# Jammed dose of a two-site molecular dopant monolayer

## Result

Molecules attach irreversibly and at random to vacant pairs of adjacent sites on long one-dimensional rows. Attachment stops when no vacant pair is left. The mean fraction of sites then covered is

$$\theta_J = 1-e^{-2},$$

which is 0.8647. If the surface has $N_s$ sites per area and each molecule carries $n$ dopant atoms, the self-limited areal dose is

$$D_J=\frac{n N_s}{2}\left(1-e^{-2}\right).$$

Before saturation, the coverage depends on the exposure $\tau$, defined below, as

$$\theta(\tau)=1-\exp\!\left[-2\left(1-e^{-\tau}\right)\right].$$

On rows of finite length $L$, counted in sites, the mean jammed coverage is

$$\theta_L=1-\frac1L\sum_{k=0}^{L-1}(L-k)\frac{(-2)^k}{k!},$$

and it tends to $\theta_J$ as $L\to\infty$.

## Premises and conventions

1. The sites form straight rows. A molecule occupies two adjacent sites of one row, and no molecule bridges two rows.
2. All sites are vacant at time $t=0$.
3. Each pair of adjacent vacant sites captures a molecule with the same probability per time, $k(t)$. This rate does not depend on the occupation of other sites.
4. An attached molecule neither leaves, moves nor dissociates. No second layer forms.
5. Each molecule contributes $n$ dopant atoms. The dose is the number of dopant atoms per area held by the attached layer.

The rate $k$ may vary in time, for instance with the precursor pressure. The dimensionless exposure is

$$\tau(t)=\int_0^t k(t')\,dt'.$$

Saturation means $\tau\to\infty$. Coverage is the fraction of sites occupied, so a molecule counts twice in the coverage and once in the number of molecules.

## Proof for a long row

### Rate equations for vacant blocks

Take a row without ends. Let $P_m(\tau)$ be the probability that $m$ specified consecutive sites are all vacant. The initial state and the rates are the same at every position, so $P_m$ does not depend on where the block lies. Since the row starts empty, $P_m(0)=1$ for every $m\ge1$.

A vacant block can be lost but not gained, because attachment is irreversible. Number its sites $1,\dots,m$. It is lost when a molecule attaches to a pair that includes at least one of these sites. There are two kinds of such pair.

- The block contains $m-1$ pairs. If the block is vacant, each of these pairs is vacant and captures at unit rate in $\tau$. Their contribution to the loss is $(m-1)P_m$.
- One further pair crosses each end of the block. The pair of sites $0$ and $1$ can capture if site $0$ is vacant too. The probability that site $0$ and the whole block are vacant is $P_{m+1}$. The pair at the other end contributes the same amount.

The sum of these losses gives

$$\frac{dP_m}{d\tau}=-(m-1)P_m-2P_{m+1},\qquad m\ge1.$$

For $m=1$ the first term vanishes. A single vacant site is lost through either of the two pairs to which it belongs.

### Solution of the hierarchy

Each equation contains the next unknown. To remove the first loss term, define

$$Q_m=e^{(m-1)\tau}P_m.$$

The product rule gives

$$\frac{dQ_m}{d\tau}=e^{(m-1)\tau}\left[(m-1)P_m+\frac{dP_m}{d\tau}\right]=-2e^{(m-1)\tau}P_{m+1}=-2e^{-\tau}Q_{m+1}.$$

Now use the variable $s=1-e^{-\tau}$, for which $ds=e^{-\tau}d\tau$. Then

$$\frac{dQ_m}{ds}=-2Q_{m+1},\qquad Q_m(s=0)=1.$$

Repeated differentiation yields $d^jQ_m/ds^j=(-2)^jQ_{m+j}$. At $s=0$ this derivative equals $(-2)^j$. Taylor's theorem with integral remainder therefore gives, for any integer $J\ge1$,

$$Q_m(s)=\sum_{j=0}^{J-1}\frac{(-2s)^j}{j!}+R_J,$$

$$R_J=(-2)^J\int_0^s\frac{(s-u)^{J-1}}{(J-1)!}\,Q_{m+J}(u)\,du.$$

The remainder has to vanish as $J\to\infty$. Because $P_{m+J}$ is a probability, it is at most 1. Up to exposure $\tau$, therefore, $Q_{m+J}\le e^{(m+J-1)\tau}$, and

$$|R_J|\le\frac{(2s)^J}{J!}e^{(m+J-1)\tau}=e^{(m-1)\tau}\frac{(2s\,e^\tau)^J}{J!}.$$

At fixed $\tau$ the factorial grows faster than the power, so the bound tends to zero. The remaining sum is the exponential series. Hence $Q_m=e^{-2s}$ for every $m$, and

$$P_m(\tau)=e^{-(m-1)\tau}\exp\!\left[-2\left(1-e^{-\tau}\right)\right].$$

### Coverage and jamming

A site is covered with probability $1-P_1$. Setting $m=1$ gives

$$\theta(\tau)=1-P_1(\tau)=1-\exp\!\left[-2\left(1-e^{-\tau}\right)\right].$$

For $m=2$ the factor $e^{-\tau}$ makes $P_2$ vanish as $\tau\to\infty$. A given adjacent pair is thus vacant with probability zero at saturation, which is the condition for jamming. For $m=1$ there is no such factor, and

$$P_1(\infty)=e^{-2},\qquad \theta_J=1-e^{-2}.$$

The sites left vacant are isolated: each has occupied neighbours on both sides. The rate $k(t)$ has dropped out, so its time dependence does not change the jammed coverage, provided that $\tau$ grows without bound.

### Exposure needed

Solving the coverage formula for $\tau$ takes two steps. First,

$$1-e^{-\tau}=-\tfrac12\ln(1-\theta).$$

Then, for a target coverage $\theta=f\theta_J$ with $0<f<1$,

$$\tau_f=-\ln\!\left[1+\tfrac12\ln(1-f\theta_J)\right].$$

The coverage still missing at exposure $\tau$ is

$$\theta_J-\theta(\tau)=e^{-2}\left[\exp(2e^{-\tau})-1\right].$$

As $\tau\to\infty$, the bracket divided by $e^{-\tau}$ tends to 2. The deficit therefore approaches $2e^{-2}e^{-\tau}$.

The exposure $\tau$ is varied in the figure, which shows the coverage $\theta(\tau)$ of a long, initially empty row together with the late-exposure form $\theta_J-2e^{-2}e^{-\tau}$. The coverage rises steeply at first and then levels off towards $\theta_J=$ 0.865. The late-exposure form lies too high at small $\tau$ and merges with the full result as the row approaches jamming.

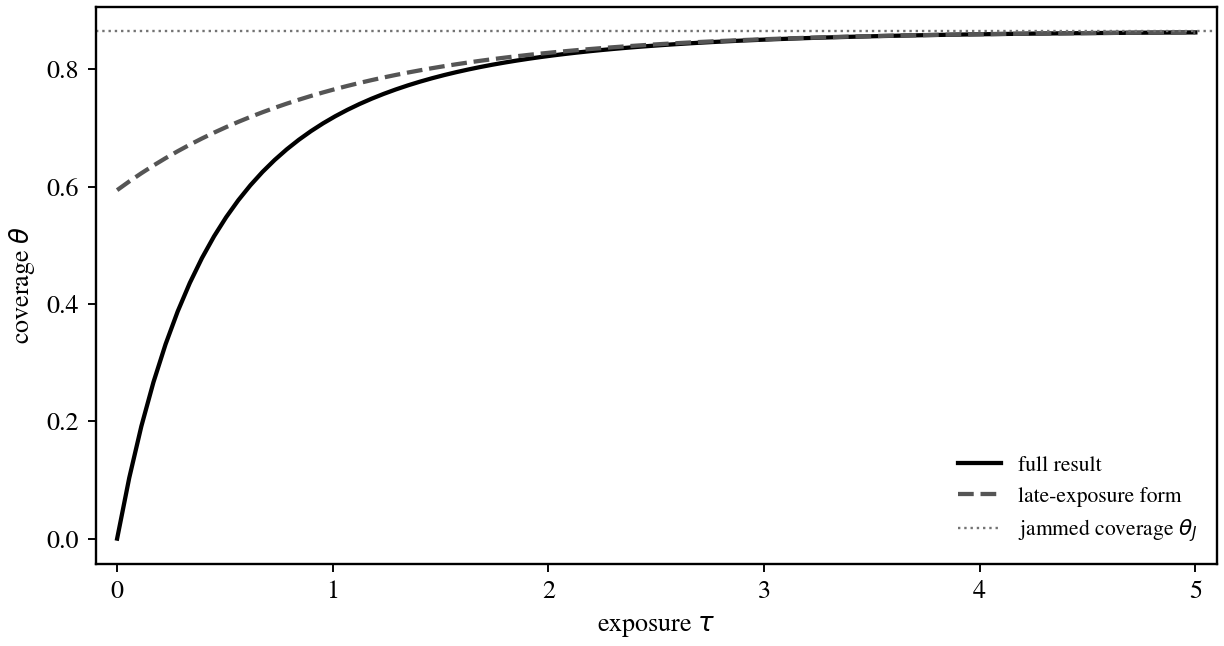

## Proof for rows of finite length

A count on finite rows gives the same limit without rate equations, and it shows how row ends change the dose.

### Recursion

Let $V_L$ be the mean number of vacant sites on a jammed row of $L$ sites. An empty row of length zero has $V_0=0$, and a single site cannot hold a molecule, so $V_1=1$.

For $L\ge2$ the first molecule selects one of $L-1$ pairs with equal probability. If it occupies sites $i$ and $i+1$, it leaves $i-1$ sites on the left and $L-i-1$ on the right. No later molecule can span the first one. Within each part, the next occupied pair is again selected with equal probability from the vacant pairs of that part. The two parts therefore jam as separate rows, and

$$V_L=\frac{1}{L-1}\sum_{i=1}^{L-1}\left(V_{i-1}+V_{L-i-1}\right)=\frac{2}{L-1}\sum_{j=0}^{L-2}V_j.$$

The last step holds because both terms run through the same values, in opposite order.

### Generating function

Define $G(x)=\sum_{L\ge0}V_Lx^L$. Since $0\le V_L\le L$, this series converges for $|x|<1$. Multiply the recursion by $(L-1)x^L$ and sum over $L$. The left side becomes $xG'-G$. On the right, partial sums of the $V_j$ are generated by $G/(1-x)$, and the shift by two sites gives a factor $x^2$. Thus

$$xG'-G=\frac{2x^2}{1-x}G.$$

The terms with $L=0$ and $L=1$ are zero on both sides, so the sum includes them correctly. For $0<x<1$, division by $xG$ gives

$$\frac{G'}{G}=\frac1x+\frac{2x}{1-x}=\frac1x-2+\frac{2}{1-x}.$$

Integration yields $G=Cx\,e^{-2x}/(1-x)^2$. The coefficient of $x$ must be $V_1=1$, so $C=1$:

$$G(x)=\frac{x\,e^{-2x}}{(1-x)^2}.$$

Using $(1-x)^{-2}=\sum_{r\ge0}(r+1)x^r$ and the series of $e^{-2x}$, collect the terms with $k+r+1=L$. Then $r+1=L-k$, and

$$V_L=\sum_{k=0}^{L-1}(L-k)\frac{(-2)^k}{k!}.$$

For four sites this gives $V_4=2/3$. Direct counting agrees: the first molecule takes the middle pair with probability $1/3$ and leaves two vacancies, whereas either end pair leads to a full row.

### Limit of long rows

If the sum for $V_L$ is extended to infinity, it becomes $Le^{-2}+2e^{-2}$, because

$$\sum_{k=0}^{\infty}\frac{(-2)^k}{k!}=e^{-2},\qquad \sum_{k=0}^{\infty}k\frac{(-2)^k}{k!}=-2e^{-2}.$$

Subtracting the added terms leaves

$$V_L-(L+2)e^{-2}=\sum_{k=L+1}^{\infty}(k-L)\frac{(-2)^k}{k!}.$$

The terms alternate in sign. The ratio of successive magnitudes is

$$\frac{k+1-L}{k-L}\,\frac{2}{k+1},$$

which is at most 1 for $L\ge2$ and $k\ge L+1$. The terms also tend to zero, so the alternating-series bound applies:

$$\left|V_L-(L+2)e^{-2}\right|\le\frac{2^{L+1}}{(L+1)!}.$$

Since $\theta_L=1-V_L/L$, the coverage of a long row is

$$\theta_L=1-\left(1+\frac2L\right)e^{-2}+\varepsilon_L,\qquad |\varepsilon_L|\le\frac{2^{L+1}}{L\,(L+1)!}.$$

Both the end correction $2e^{-2}/L$ and $\varepsilon_L$ vanish as $L\to\infty$. This confirms $\theta_J=1-e^{-2}$.

## From coverage to dose

Let an area contain many rows of $L$ sites that fill independently. Their covered fractions are bounded and have the same distribution. By the law of large numbers, the average covered fraction converges to $\theta_L$ as the number of rows grows. There are then $\theta_LN_s$ covered sites per area. Every molecule covers two sites and no site belongs to two molecules, so the molecular density is $\theta_LN_s/2$. Multiplication by $n$ gives

$$D_L=\frac{nN_s}{2}\theta_L,$$

and the limit of long rows gives the stated dose $D_J$.

Two consequences follow.

**Bounds on any jammed row.** Suppose a particular jammed row has $M$ molecules and $V$ vacancies. At least one molecule separates successive vacancies, so $V\le M+1$. With $L=V+2M$ this gives $V\le(L+2)/3$. For long rows, every jammed arrangement therefore has a coverage between $2/3$ and 1, and its dose lies between $nN_s/3$ and $nN_s/2$. Random attachment selects the mean value $D_J$ within this interval.

**Molecules per vacancy.** At jamming there are $\theta_J/2$ molecules and $e^{-2}$ vacancies per site. Their ratio is $(e^2-1)/2$, or 3.19. Since the vacancies are isolated, this is the mean number of molecules in an uninterrupted run on a long row.

## Numerical illustration: arsenic on model germanium rows

Consider a model germanium surface with an assumed site spacing of 0.4 nm along the rows and an assumed row spacing of 0.8 nm. The site density is the inverse product of these lengths,

$$N_s=\frac{1}{b\,d},$$

where $b$ is the site spacing and $d$ the row spacing. Its value is 3.12 × 10¹⁴ cm⁻². A bidentate arsenic precursor is assumed to carry $n=$ 1 arsenic atom per molecule and to satisfy the premises above.

For long rows the jammed arsenic dose is

$D_J=$ **1.35 × 10¹⁴ cm⁻²**.

A complete pairing of all sites would give $nN_s/2=$ 1.56 × 10¹⁴ cm⁻². The difference is due to the isolated vacant sites.

If the rows have an assumed length of 100 sites, the end correction lowers the dose to 1.347 × 10¹⁴ cm⁻², compared with 1.351 × 10¹⁴ cm⁻² for long rows. The relative reduction is 0.31 %.

For the exposure time, take an assumed constant capture rate of 0.05 s⁻¹ per vacant pair. On long rows, a fraction $f=$ 0.99 of the jammed dose requires $\tau_f=$ 3.47, which corresponds to $t=\tau_f/k=$ 69.5 s. Longer exposure brings the dose towards $D_J$ but not beyond it. These values belong to the model surface and its assumed parameters.